Counting the built-in field twice: a phosphorus well in silicon

The premises

Lecturer: The flux calculation on your sheet is wrong, and we will label it wrong before going through it. First fix the model.

Student: The depth x runs from the surface into a silicon wafer held at a uniform 1150 °C, and a flux J counts as positive toward larger x. Phosphorus is the single dopant. Its concentration is C(x, t), and each atom is an ion of charge +q, with q the elementary charge. Electrons and holes, of concentrations n and p, share one flat Fermi level and obey Boltzmann statistics, so np = nᵢ². The material is quasineutral, n − p = C, and no external field is applied.

Lecturer: Add the transport premises. The Fick diffusivity D gives the flux −D ∂C/∂x in the absence of an electric field, and we take it to be independent of C. The ion mobility is D/V_T by the Einstein relation, where V_T = kT/q = 0.123 V, with k the Boltzmann constant and T the absolute temperature. For the intrinsic concentration we assume a uniform nᵢ = 1.5 × 10¹⁹ cm⁻³, so the results belong to this model of the well.

Student: The well starts as a Gaussian,

C(x, 0) = C₀ exp(−x²/(2σ₀²)),   (1)

with C₀ = 1.0 × 10¹⁸ cm⁻³ and σ₀ = 500 nm, and no atoms cross the surface. It is lightly doped in the sense that C₀/nᵢ = 0.067. I want the initial flux at the depth where the concentration is C₁ = 5.0 × 10¹⁷ cm⁻³. That depth is x₁ = σ₀√(2 ln(C₀/C₁)) = 589 nm, and the slope there is −G, with G = C₁x₁/σ₀² = 1.177 × 10²² cm⁻⁴.

The wrong attempt

Student: I take the diffusivity from a calibration sample at the same temperature. The flux through a plane is the rate at which the number of atoms per unit area beyond that plane grows, and the chemical diffusivity is defined by

D_chem = −J/(∂C/∂x).   (2)

The made-up readings, at a plane where the concentration is also C₁, are a flux J_cal = 5.1 × 10⁹ cm⁻² s⁻¹ and a slope −G_cal, with G_cal = 1.0 × 10²² cm⁻⁴. Then I allow for the built-in field with the enhancement factor h = 1 + C/√(C² + 4nᵢ²). These are the three lines of the attempt you call wrong:

(W1)  D_chem = J_cal/G_cal = 5.10 × 10⁻¹³ cm²/s

(W2)  h(C₁) = 1.0167

(W3)  J = h D_chem G = 6.105 × 10⁹ cm⁻² s⁻¹   (wrong)

For the whole drive-in I would do the same at each concentration: measure D_chem and multiply it by h. The units are right, the flux points inward, and h lies between 1 and 2. What gives it away?

The symptom

Lecturer: Apply your rule to the calibration sample itself. What flux does it predict there?

Student: It predicts h D_chem G_cal = 5.185 × 10⁹ cm⁻² s⁻¹, against a reading of 5.100 × 10⁹ cm⁻² s⁻¹. But that is a mismatch of 1.67 percent. Why can't I blame the readings?

Lecturer: Because they cancel. By (W1), the predicted flux divided by the measured flux is h(J_cal/G_cal)G_cal/J_cal = h, whatever the two readings are. Your rule fails to return the data from which it was built. Treat its prediction as a new reading and repeat the procedure, and you get h² times the original flux, then h³ times, growing without bound while the sample stays the same.

The faulty line

Student: Then is the value of h wrong? The field exists, and it must push the ions.

Lecturer: It does push them, and (W1) and (W2) both stand. The faulty line is (W3). The flux in (2) counts all atoms that cross the plane, whether diffusion or drift carried them. The calibration sample has a concentration gradient, so it has its own built-in field, and the drift in that field is already part of D_chem. To see which coefficient h multiplies, we derive it.

The mended derivation

Lecturer: Write the flux as diffusion plus drift, with the field E = −∂ψ/∂x and the electrostatic potential ψ set to zero in intrinsic material:

J = −D ∂C/∂x + (D/V_T) C E.   (3)

Boltzmann statistics give n = nᵢ exp(ψ/V_T) and p = nᵢ exp(−ψ/V_T). Quasineutrality then ties the potential to the dopant:

C = n − p = 2nᵢ sinh(ψ/V_T).   (4)

Differentiate that with respect to x.

Student: I get ∂C/∂x = (n + p)(∂ψ/∂x)/V_T. Since (n + p)² = (n − p)² + 4np = C² + 4nᵢ², the field is

E = −V_T (∂C/∂x)/√(C² + 4nᵢ²).   (5)

The concentration falls with depth, so E is positive and drives the positive ions inward.

Lecturer: Now insert (5) in (3). The factor V_T cancels, and both terms are proportional to the same gradient:

J = −hD ∂C/∂x,   h = 1 + C/√(C² + 4nᵢ²).   (6)

Comparison with (2) gives D_chem = hD. Thus h multiplies the Fick diffusivity, and your line (W3) used h²D. For a single ionized acceptor the charge and the field both change sign, so (6) holds for it as well.

Student: Then the mended line has no h in it:

J = D_chem G = 6.005 × 10⁹ cm⁻² s⁻¹.

I would still like to see the field do its share.

Lecturer: Take the field out of the measurement first: D = D_chem/h = 5.016 × 10⁻¹³ cm²/s. At x₁, equation (5) gives E = 48.1 V/cm. The diffusion term of (3) is DG = 5.906 × 10⁹ cm⁻² s⁻¹, and the drift term is DC₁E/V_T = 9.84 × 10⁷ cm⁻² s⁻¹. Their sum is your mended flux.

Student: So when would I multiply by h?

Lecturer: When the number in your hand is D. For example, let labelled phosphorus atoms spread through a sample whose total concentration C is uniform. By (5) there is no field, so their flux divided by minus their gradient is D. With D constant you can also extrapolate D_chem to C = 0, where h = 1.

The limit of two

Student: Why should the factor stop at two? A steeper profile makes a stronger field.

Lecturer: It makes a proportionally larger diffusion flux too, so the slope drops out of the ratio. The drift flux divided by the diffusion flux is h − 1 = (n − p)/(n + p), which gives

h = 2n/(n + p).   (7)

For donors n ≥ p > 0, and therefore 1 ≤ h < 2. The derivative dh/dC = 4nᵢ²/(C² + 4nᵢ²)^(3/2) is positive, so h rises steadily from 1 at C = 0. As C/nᵢ → ∞, the ratio p/n tends to zero and the field approaches −V_T (∂C/∂x)/C. The drift term of (3) then equals the diffusion term, and h tends to 2.

Student: And my coefficient h²D tends to 4D.

Lecturer: That is a second symptom. Since h² − 1 = (h + 1)(h − 1), your rule credits the field with h + 1 times the drift it produces, which is at least double. Your factor passes the ceiling when h² = 2, that is, when C/√(C² + 4nᵢ²) = √2 − 1. Squaring and solving gives

C = nᵢ√(2(√2 − 1)) = 0.910 nᵢ = 1.37 × 10¹⁹ cm⁻³.

Student: My well stays below that, with h² = 1.068 at the peak. Besides, couldn't a D that depends on concentration give a ratio above two without any mistake?

Lecturer: Both objections hold. The ceiling does not expose the slip in this well. And if D in (3) depends on C, the steps to (6) are unchanged, but the bound applies to D_chem/D at one and the same concentration, and no longer to D_chem divided by its dilute value. The test against the calibration flux needs neither heavy doping nor a constant D.

The plot below shows the right factor h and your factor h² against C/nᵢ, with the peak of your well marked at C₀/nᵢ = 0.067. Both start from 1 in dilute material, and in your well they are still close together. At heavier doping h levels off below 2, while h² passes that ceiling at C = 0.910 nᵢ and climbs toward 4.

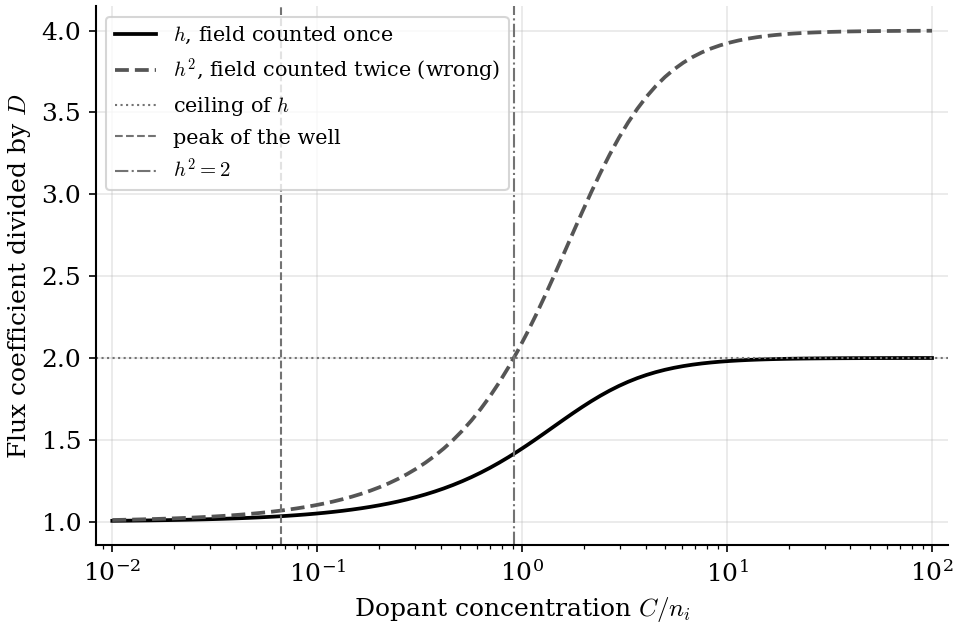

The size of the error

Lecturer: At a given concentration and slope, the wrong flux is h times the right one, so its relative error is h − 1. The first two lines below lie in your well, and the other two are heavier dopings at the same nᵢ.

C = C₁:  h = 1.0167,  h² = 1.0336,  flux too large by 1.67 percent

C = C₀:  h = 1.0333,  h² = 1.0677,  flux too large by 3.33 percent

C = nᵢ:  h = 1.4472,  h² = 2.0944,  flux too large by 44.7 percent

C = 10nᵢ:  h = 1.9806,  h² = 3.9227,  flux too large by 98.1 percent

Student: What I need is the depth after a drive-in of t = 14400 s. Is that too large by the same percentage?

Lecturer: Calculate it. Let Q = ∫C dx be the conserved dose and define the root-mean-square depth w by w² = (1/Q)∫x²C dx, with all x integrals running from 0 to ∞. Write the coefficient as hᵐD, with m = 1 for the right rule and m = 2 for yours. Define Φ(C) as the integral of hᵐD over concentration from 0 to C. Then J = −∂Φ/∂x, and conservation of atoms reads ∂C/∂t = ∂²Φ/∂x². Multiply by x² and integrate by parts twice. The boundary terms vanish at the surface through their factors of x, and at depth because the profile decays, leaving

d(w²)/dt = (2/Q)∫Φ dx.   (8)

Student: To first order in C/nᵢ, I have hᵐ = 1 + mC/(2nᵢ), so Φ = D[C + mC²/(4nᵢ)]. But the integral of C² needs the profile, which I haven't solved for.

Lecturer: That term is already of first order, so the field-free profile serves in it. This is the Gaussian of width σ = √(σ₀² + 2Dt) and peak C₀σ₀/σ, for which (1/Q)∫C² dx = C₀σ₀/(√2 σ). Hence

d(w²)/dt = 2D(1 + mεσ₀/σ),   ε = C₀/(4√2 nᵢ).   (9)

At t = 0 your rule overstates this rate by ε = 1.18 percent to first order. Integrating (8) numerically over the starting profile (1), with the full h, gives 1.19 percent.

Student: Since D dt = σ dσ, equation (9) integrates to w² = σ² + 2mεσ₀(σ − σ₀). To the same order,

w = σ + mεσ₀(1 − σ₀/σ).   (10)

Without the field the depth would be σ = 1301.8 nm. The right rule gives 1305.4 nm, and mine gives 1309.1 nm.

Lecturer: Your well is too deep by εσ₀(1 − σ₀/σ) = 3.63 nm, or 0.28 percent. To first order that equals the whole contribution of the field, which you have counted twice. The relative error is ε(σ₀/σ)(1 − σ₀/σ). It peaks at σ = 2σ₀, so at this order it cannot exceed ε/4 = 0.295 percent for any drive-in time.

Student: Suppose I had just the one reading, kept D_chem(C₁) as a constant, and multiplied that by h(C). Would the error be the same?

Lecturer: No. Your coefficient would be h(C₁)h(C)D, the right one times a constant that persists as the well dilutes. A constant factor in the diffusivity rescales time, so you would obtain the right profile for a drive-in longer by [h(C₁) − 1]t = 240 s. With dσ/dt = D/σ, the first-order depth error is [h(C₁) − 1]Dt/σ = 9.25 nm, larger than before. To use a single reading correctly, divide it by h(C₁) to obtain D, and then use h(C)D at each concentration.